Switching energy per bit of a silicon ring modulator with four-level drive

Problem

A silicon ring modulator is driven with four-level pulse-amplitude modulation. Its electrical load is modelled as a capacitance C = 30 fF that is independent of voltage and passes no leakage current or photocurrent. The drive has M = 4 equally spaced levels, and the total swing from the lowest level to the highest is V = 2 V. The symbol rate is f = 50 GBd, where 1 Bd is one symbol per second. The capacitance is charged through a linear series resistance, which stands for the driver output and the contacts together and has the assumed value R = 100 Ω. Results that depend on R belong to this model circuit.

The driver is an ideal voltage source that steps to the new level at the start of each symbol and holds it until the next symbol. It can deliver charge and take charge back at every level. Each symbol takes each of the M levels with probability 1/M, independently of all other symbols. The switching energy per bit is defined as the mean heat released in R per symbol, divided by the number of bits per symbol.

(a) Find the heat released in R during one step between two levels.

(b) Derive the switching energy per bit for M levels when the capacitor voltage settles fully within each symbol.

(c) Evaluate it for the ring, find the mean power, and check the result by counting the transitions.

(d) Compare four-level with two-level drive, first at equal total swing and then at equal level spacing.

(e) Find the correction for the finite symbol period. Evaluate it for the resistance above and for a second assumed value, R = 400 Ω, and relate it to the separation of the voltage levels at the end of a symbol.

(f) Find the energy drawn per bit if the driver makes the same levels from a single supply rail through dissipative pass elements.

Solution

Conventions

The source voltage is u, the capacitor voltage is v, and the current i is positive when it flows from the source into the capacitor. The levels are

Uₖ = U₀ + kΔ, with k = 0, 1, …, M − 1 and Δ = V/(M − 1).   (1)

Here U₀ is the lowest level, which includes any fixed bias, and Δ is the spacing of neighbouring levels. V is thus a peak-to-peak voltage. The symbol period is T = 1/f and the time constant is τ = RC. During symbol n the source holds the level uₙ, and vₙ is the capacitor voltage at the end of that symbol. Angle brackets ⟨ ⟩ denote an average over the data. Full settling means the limit T/τ → ∞, in which vₙ = uₙ.

For the units, a farad times a volt squared is a joule, so a capacitance in fF and a voltage in V give an energy in fJ. An ohm times a farad is a second.

(a) Heat released in one step

Let the source step to the level u at time t = 0, when the capacitor holds the voltage v₀. Kirchhoff's voltage law gives u = Ri + v, and the constant capacitance gives i = C dv/dt. Together they give

τ dv/dt + v = u.

The solution that starts from v₀, and the current that goes with it, are

v(t) = u + (v₀ − u) exp(−t/τ),
i(t) = [(u − v₀)/R] exp(−t/τ).   (2)

The resistance turns the power Ri² into heat. Over one symbol period the heat is

Q = ∫ Ri² dt = [(u − v₀)²/R] ∫ exp(−2t/τ) dt,

with both integrals taken from 0 to T. The last integral equals (τ/2)[1 − exp(−2T/τ)], and τ/R = C, so

Q = ½ C (u − v₀)² [1 − exp(−2T/τ)].   (3)

With full settling the bracket is 1, and the starting voltage is the previous level. A step from level j to level k then releases

Q = ½ C (Uₖ − Uⱼ)².   (4)

The resistance has cancelled: doubling R halves the initial power and doubles the duration of the current pulse. The step enters as a square, so a rise and a fall of the same size release the same heat.

An energy balance gives the same result. The source moves the charge C(Uₖ − Uⱼ) at the fixed voltage Uₖ, and so does the work

W = C Uₖ (Uₖ − Uⱼ).   (5)

The energy stored in the capacitor changes by ½ C (Uₖ² − Uⱼ²). Subtracting this change from W leaves ½ C (Uₖ² − 2UₖUⱼ + Uⱼ²), which is the heat in equation (4).

(b) Average over the data

By equation (4), the mean heat per symbol is

E_sym = ½ C ⟨(uₙ − uₙ₋₁)²⟩.

This average runs over all symbols, including those that repeat the previous level and release no heat. Write μ = ⟨u⟩ for the mean level and σ² = ⟨u²⟩ − μ² for the variance of the levels. Successive symbols are independent, so the mean of their product is the product of their means, ⟨uₙuₙ₋₁⟩ = μ². Expanding the square gives

⟨(uₙ − uₙ₋₁)²⟩ = 2⟨u²⟩ − 2μ² = 2σ²,

and therefore

E_sym = Cσ².   (6)

Equal spacing and equal probabilities have not yet been used. Equation (6) holds for any set of levels from which the symbols are drawn independently with fixed probabilities.

For the levels of equation (1), the variance is Δ² times the variance of the index k. With each index equally probable, the sums of the first M − 1 integers and of their squares give

⟨k⟩ = (M − 1)/2,
⟨k²⟩ = (M − 1)(2M − 1)/6.

The variance of the index is

⟨k²⟩ − ⟨k⟩² = (M − 1)[2(2M − 1) − 3(M − 1)]/12 = (M² − 1)/12.

Multiplying by Δ² = V²/(M − 1)² and cancelling one factor M − 1 gives

σ² = Δ²(M² − 1)/12 = V²(M + 1)/[12(M − 1)].   (7)

A symbol chosen from M equally probable levels carries log₂M bits. Dividing equation (6) by this number gives the switching energy per bit:

E_bit = CV² (M + 1)/[12(M − 1) log₂M].   (8)

For two levels the coefficient of CV² is 3/(12 × 1 × 1), and for four levels it is 5/(12 × 3 × 2). Hence

E_bit = CV²/4 for M = 2,
E_bit = 5CV²/72 for M = 4.

The lowest level U₀ does not appear in equation (8), so a fixed bias leaves the switching energy of a constant capacitance unchanged. The same is true of the net work done by the source. Averaging equation (5) gives ⟨W⟩ = C(⟨u²⟩ − μ²) = Cσ², which equals the mean heat and contains no U₀.

The assignment of bit pairs to the four levels does not appear either. If the bits are independent and equally probable, any one-to-one assignment produces independent, equally probable symbols. Natural binary order and Gray order therefore have the same switching energy.

(c) Numbers for the ring

The energy scale and the level spacing are

CV² = 30 fF × (2 V)² = 120 fJ,
Δ = (2 V)/3 = 0.667 V.

Equation (7) gives the variance of the levels, and equation (6) the mean heat per symbol:

σ² = (5/36) × (2 V)² = 0.556 V²,
E_sym = 30 fF × 0.556 V² = 16.7 fJ.

Each symbol carries two bits, so

E_bit = (5/72) × 120 fJ = 8.33 fJ per bit.

The bit rate is B = f log₂M = 100 Gbit/s. The mean power dissipated in R is the energy per bit times the bit rate:

P = 8.33 fJ/bit × 100 Gbit/s = 0.833 mW.

The check by counting uses equation (4) directly. There are 16 ordered pairs of a previous level and a new level, each with probability 1/16. Four of them repeat the level. A step of size mΔ, with m = 1, 2 or 3, can be made upward from 4 − m starting levels and downward from as many, which gives 2(4 − m) pairs. Each such step releases ½ C (mΔ)².

Step size | Probability | Heat per step (fJ) | Contribution to the mean (fJ)
0 | 4/16 | 0 | 0
Δ | 6/16 | 6.67 | 2.50
2Δ | 4/16 | 26.7 | 6.67
3Δ | 2/16 | 60 | 7.50

The last column adds up to 16.7 fJ per symbol, in agreement with equation (6). The steps across the full swing occur in one symbol out of eight and contribute 45 % of the heat, because each releases nine times the heat of a step between neighbouring levels.

(d) Comparison with two levels

First keep C and the total swing V = 2 V fixed, with full settling in each case. Equations (1) and (8) give the following values, with eight levels added to extend the sequence.

M | Bits per symbol | Spacing Δ (V) | E_bit/(CV²) | E_bit (fJ)
2 | 1 | 2.00 | 1/4 | 30
4 | 2 | 0.667 | 5/72 | 8.33
8 | 3 | 0.286 | 1/28 | 4.29

At equal swing, four-level drive dissipates 5/18 of the two-level energy per bit. This ratio is the product of two factors. The variance falls from V²/4 to 5V²/36, a factor 5/9, because half of the symbols now sit on inner levels close to the mean. The heat of each symbol is also shared between two bits, which gives a factor 1/2. At the same bit rate of 100 Gbit/s, the two-level drive dissipates 3 mW, against 0.833 mW for four levels.

In this comparison the spacing of the four levels is one third of the spacing of the two levels. To compare at equal spacing, use the first form of σ² in equation (7):

E_bit = CΔ² (M² − 1)/(12 log₂M).   (9)

This is CΔ²/4 for two levels and 5CΔ²/8 for four. A two-level drive whose whole swing equals the spacing Δ = 0.667 V of the four-level drive therefore dissipates

30 fF × (0.667 V)²/4 = 3.33 fJ per bit.

The four-level drive dissipates 5/2 times as much: its variance is five times as large, and it carries twice as many bits per symbol. Going from two levels to four thus lowers the switching energy per bit when the swing is fixed and raises it when the spacing is fixed.

(e) Finite symbol period

Define the settling residue

a = exp(−T/τ),

which is the fraction of a step that remains to be completed at the end of a symbol. Setting t = T in equation (2) gives

vₙ = a vₙ₋₁ + (1 − a) uₙ.   (10)

Each symbol multiplies the influence of the initial voltage by a, which is less than 1. In a long data stream the mean and the variance of vₙ therefore approach constant values, and the averages below refer to this stationary state.

Averaging equation (10) gives ⟨v⟩ = a⟨v⟩ + (1 − a)μ, so ⟨v⟩ = μ. The voltage vₙ₋₁ is determined by symbols earlier than n and is independent of uₙ. The variances of the two terms in equation (10) then add. Writing s² for the variance of the end-of-symbol voltage,

s² = a²s² + (1 − a)²σ²,

which gives

s² = σ² (1 − a)/(1 + a).

The step that the resistance sees at the start of symbol n is uₙ − vₙ₋₁. Its two terms are independent and have the same mean, so

⟨(uₙ − vₙ₋₁)²⟩ = σ² + s² = 2σ²/(1 + a).

Insert this in equation (3), where the bracket is 1 − a² = (1 − a)(1 + a). The mean heat per symbol becomes Cσ²(1 − a), and the energy per bit at finite period is

E_bit(T) = (1 − a) E_bit,   (11)

with E_bit from equation (8). The full-settling value is thus an upper bound for this circuit, and the heat falls short of it by the fraction a.

For R = 100 Ω the numbers are

T = 1/(50 GBd) = 20 ps,
τ = 100 Ω × 30 fF = 3 ps,
a = exp(−6.67) = 0.00127,
E_bit(T) = 8.32 fJ per bit.

This is 0.127 % below the full-settling value. For R = 400 Ω they are

τ = 12 ps,
a = exp(−1.67) = 0.189,
E_bit(T) = 6.76 fJ per bit,

which is 18.9 % below it.

The same residue sets the separation of the voltage levels. By equation (10), vₙ is a weighted mean of vₙ₋₁ and uₙ, so a capacitor voltage that starts between U₀ and U₀ + V stays in that range. Long runs of the lowest or the highest level bring it arbitrarily close to either end. At the end of a symbol of level k, the upper limit of the voltage is therefore (1 − a)Uₖ + a(U₀ + V). At the end of a symbol of level k + 1, the lower limit is (1 − a)Uₖ₊₁ + aU₀. Subtracting the first limit from the second gives the worst-case gap between neighbouring levels:

G = (1 − a)Δ − aV = Δ(1 − Ma),   (12)

where V = (M − 1)Δ has been used in the last step. Incomplete settling removes the fraction a of the heat and the fraction Ma of the gap. For R = 100 Ω the gap is 0.663 V. For R = 400 Ω it is 0.163 V, so the saving of 18.9 % in heat comes with a loss of 75.6 % of the gap.

The gap is positive when a < 1/M, that is, when T > τ ln M. For the given capacitance and symbol rate this requires

R < T/(C ln 4) = 20 ps/(30 fF × 1.39) = 481 Ω.

Within this range 1 − a exceeds 3/4. Any series resistance that leaves a positive gap between the four levels therefore gives a switching energy between 6.25 fJ and 8.33 fJ per bit.

The worst-case gap falls four times as steeply as the energy per bit when the resistance grows. The plot shows both as fractions of their full-settling values, G/Δ = 1 − 4a and E_bit(T)/E_bit = 1 − a, against R for four levels at C = 30 fF and f = 50 GBd. Both stay close to their full values up to about 100 Ω, but at R = 481 Ω the gap has closed while three quarters of the heat remains.

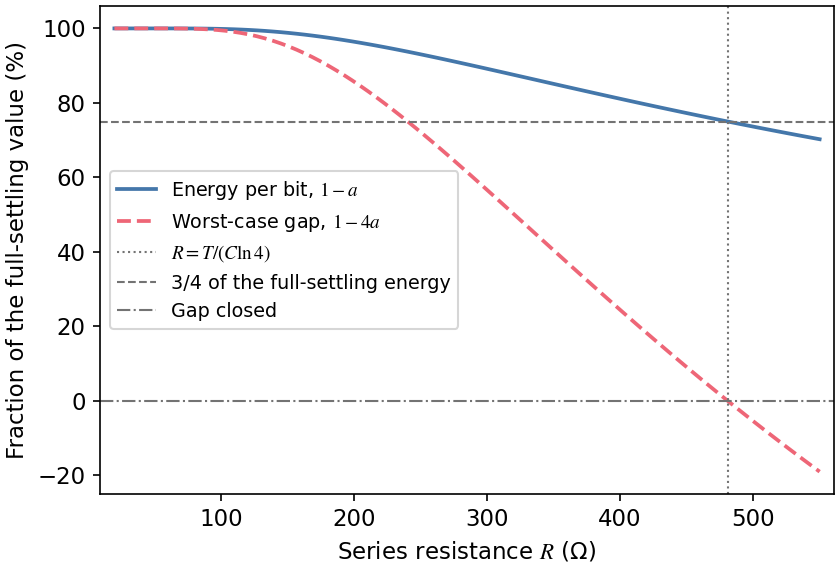

(f) Drive from a single supply rail

Return to full settling and set U₀ = 0. The driver now has one rail at the voltage V and a ground connection. It holds its output at Uₖ by means of pass elements that store no energy and carry no standing current. During a rise to Uₖ, the charge comes from the rail through an element that drops the voltage V − Uₖ. During a fall to Uₖ, the charge goes to ground through an element that drops the voltage Uₖ. The waveform applied to R and C is the same as before, so the heat in R is still given by equation (8).

A rise of size mΔ takes the charge CmΔ from the rail, and with it the energy VCmΔ. A fall takes nothing from the rail and returns nothing to it. Of the M² equally probable pairs of levels, M − m are rises of size mΔ. The mean energy drawn per symbol is therefore

(VCΔ/M²) Σ m(M − m),

with the sum taken over m from 1 to M − 1. The sums of integers and of squares give

Σ m(M − m) = M²(M − 1)/2 − M(M − 1)(2M − 1)/6 = M(M − 1)(M + 1)/6.

With Δ = V/(M − 1), the energy drawn per symbol is CV²(M + 1)/(6M). Per bit it is

E_rail = CV² (M + 1)/(6M log₂M).   (13)

Dividing equation (13) by equation (8) gives

E_rail/E_bit = 2(M − 1)/M.

For two levels the ratio is 1, because the levels coincide with the rail and with ground and the pass elements drop no voltage. For four levels it is 3/2, and

E_rail = (5/48) × 120 fJ = 12.5 fJ per bit.

At 100 Gbit/s the rail supplies 1.25 mW.

The excess over equation (8) is the heat in the pass elements, as a direct count confirms. Take two levels Uⱼ < Uₖ that differ by δ. The rise passes the charge Cδ through the drop V − Uₖ, and the fall passes the same charge through the drop Uⱼ. The two steps together release

Cδ(V − Uₖ + Uⱼ) = Cδ(V − δ)

in the pass elements. With four levels, V = 3Δ. The three pairs of levels with δ = Δ and the two pairs with δ = 2Δ each give 2CΔ², and the pair with δ = 3Δ gives zero. Each direction has probability 1/16, so the mean is 10CΔ²/16 per symbol, or 4.17 fJ per bit. Adding the 8.33 fJ per bit released in R gives the 12.5 fJ per bit drawn from the rail.

Result

For a constant capacitance charged through a linear resistance by ideal voltage steps, with independent, equally probable, equally spaced levels and full settling, the resistive dissipation per bit is CV²(M + 1)/[12(M − 1) log₂M]. The ring of 30 fF driven with four levels over a swing of 2 V dissipates 5CV²/72 = 8.33 fJ per bit, or 0.833 mW at 50 GBd. With the assumed resistance of 100 Ω, the finite symbol period lowers the model's value to 8.32 fJ per bit. The single-rail driver of part (f) draws 12.5 fJ per bit at full settling.